## Heat flux of a drifting phonon gas

### Wrong attempt: $J=Eu$

**Lecturer:** Your attempt goes on the board marked *wrong*. Premises: three branches with $\omega=vq$, the Debye cutoff taken to infinity, and drift $u\ll v$ along $z$, kept to first order. $N,E,S,C$ are phonon number, thermal energy, entropy and heat capacity per volume. Maximizing entropy at fixed energy and crystal momentum gives

$$k\ln\frac{1+n}{n}=\frac{\hbar\omega-\hbar\mathbf q\cdot\mathbf u}{T},\qquad n=\frac{1}{e^{(\hbar\omega-\hbar\mathbf q\cdot\mathbf u)/kT}-1}.$$

Normal processes conserve energy and crystal momentum, so $n_1n_2(1+n_3)=(1+n_1)(1+n_2)n_3$ and their collision integral vanishes.

**Student:** The number flux is $Nu$, so $\langle v_z\rangle=u$. Then

$$J=N\langle\hbar\omega v_z\rangle=N\langle\hbar\omega\rangle\langle v_z\rangle=Eu.\quad\textbf{(wrong)}$$

### Symptom

**Lecturer:** Apply your rule to entropy: its flux becomes $Su$. A small change $\delta n$ changes a mode's entropy by $\hbar\omega\,\delta n/T$, so the heat flux is $T$ times the entropy flux, $TSu$. Since $E\propto T^4$, $C=4E/T$ and $S=\int_0^T (C/T')\,dT'=4E/3T$. Your rule now also gives $J=\tfrac43Eu$.

**Student:** Maybe the entropy flux is the wrong one.

**Lecturer:** The contradiction condemns the rule. The integral will decide the value.

### Faulty line

**Student:** But my number flux was right!

**Lecturer:** It was. The fault is $\langle\hbar\omega v_z\rangle=\langle\hbar\omega\rangle\langle v_z\rangle$. With $x=\hbar vq/kT$, $\mu=\cos\theta$ and $n_0$ the distribution at $u=0$,

$$\frac{\delta n}{n_0}=\frac{u\mu}{v}\,\frac{x}{1-e^{-x}}.$$

The last factor grows with $x$, because $e^x>1+x$. Drift therefore favours energetic phonons in the forward direction, and energy and velocity are correlated.

### Mended derivation

**Student:** Then show me the integral.

**Lecturer:** Use $\delta n=-(u\mu/v)\,q\,dn_0/dq$. The angular average of $\mu^2$ is $1/3$, so

$$J=\frac{3}{2\pi^2}\int_0^\infty q^2\,(\hbar vq)\,v\,\frac{u}{3v}\left(-q\frac{dn_0}{dq}\right)dq
=\frac{\hbar vu}{2\pi^2}\,4\int_0^\infty q^3n_0\,dq,$$

by parts. With $E=\dfrac{3\hbar v}{2\pi^2}\displaystyle\int_0^\infty q^3n_0\,dq$,

$$\boxed{J=\tfrac43Eu=(E+p)u=TSu=\tfrac13CTu}$$

Here $p=E/3$ is the momentum flux at rest, the phonon pressure. Each phonon has $\hbar\omega v_z=v^2\hbar q_z$, so $J=v^2P$ and the momentum density is $P=4Eu/3v^2$.

The reduced phonon energy $x=\hbar vq/kT$ is varied in the plot, which sets the integrand of $J$, before integration by parts, beside that of the wrong rule, both divided by $Eu$ and to first order in $u/v$. The wrong rule gives too much flux below $x=$ 2.82 and too little above. The energetic phonons win: the area under the correct curve is 4/3, against 1 for the wrong one.

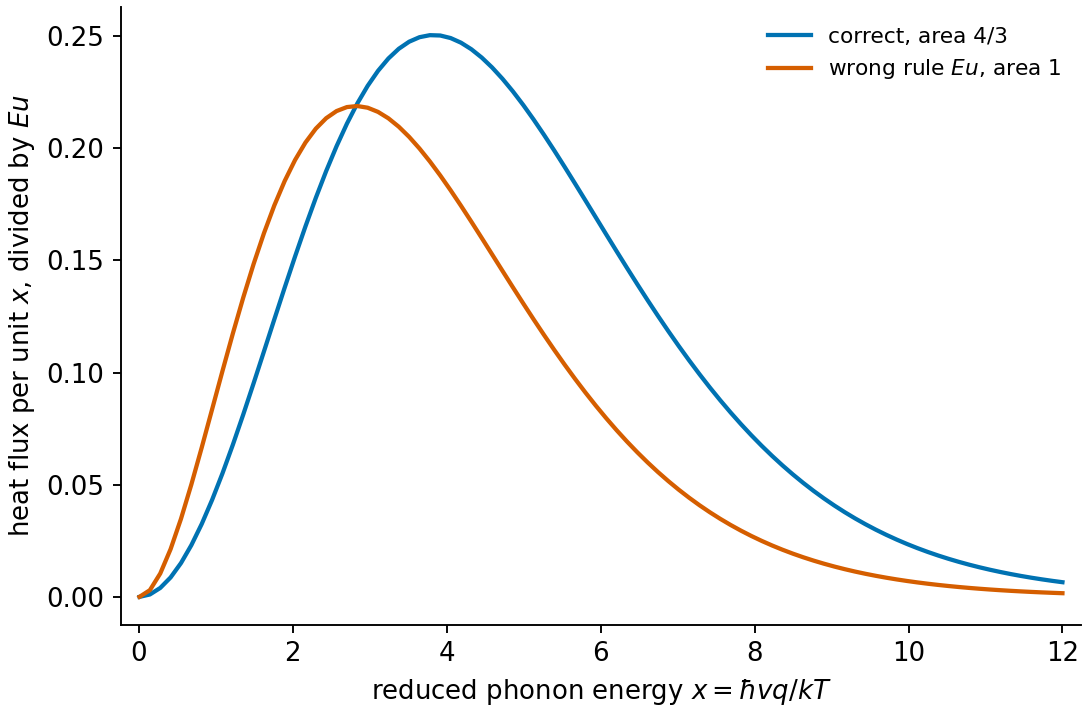

**Student:** Why not $CTu$? Heat content is $CT$.

**Lecturer:** That would need constant $C$. Here $CT=4E$, so $CTu$ is three times the correct flux.

### Size of the error

**Lecturer:** Take a Debye model of silicon at 10 K, with the compiled Debye temperature $\Theta=$ 645 K (Råsander 2015), an assumed atom density $n_a=$ 5 × 10²⁸ m$^{-3}$ and an assumed drift of 10 m/s. Then $v=k\Theta/[\hbar(6\pi^2n_a)^{1/3}]=$ 5880 m/s and $E=\pi^2(kT)^4/(10\hbar^3v^3)=$ 1500 J/m³.

| Expression | Flux (W/cm²) |
|---|---|
| $Eu$, wrong | 1.50 |
| $CTu$, wrong | 6.01 |
| $TSu$, correct | 2.00 |

**Student:** So my $Eu$ misses 0.501 W/cm².

**Lecturer:** Yes, a quarter of the model's heat flux: the missing term is $pu$.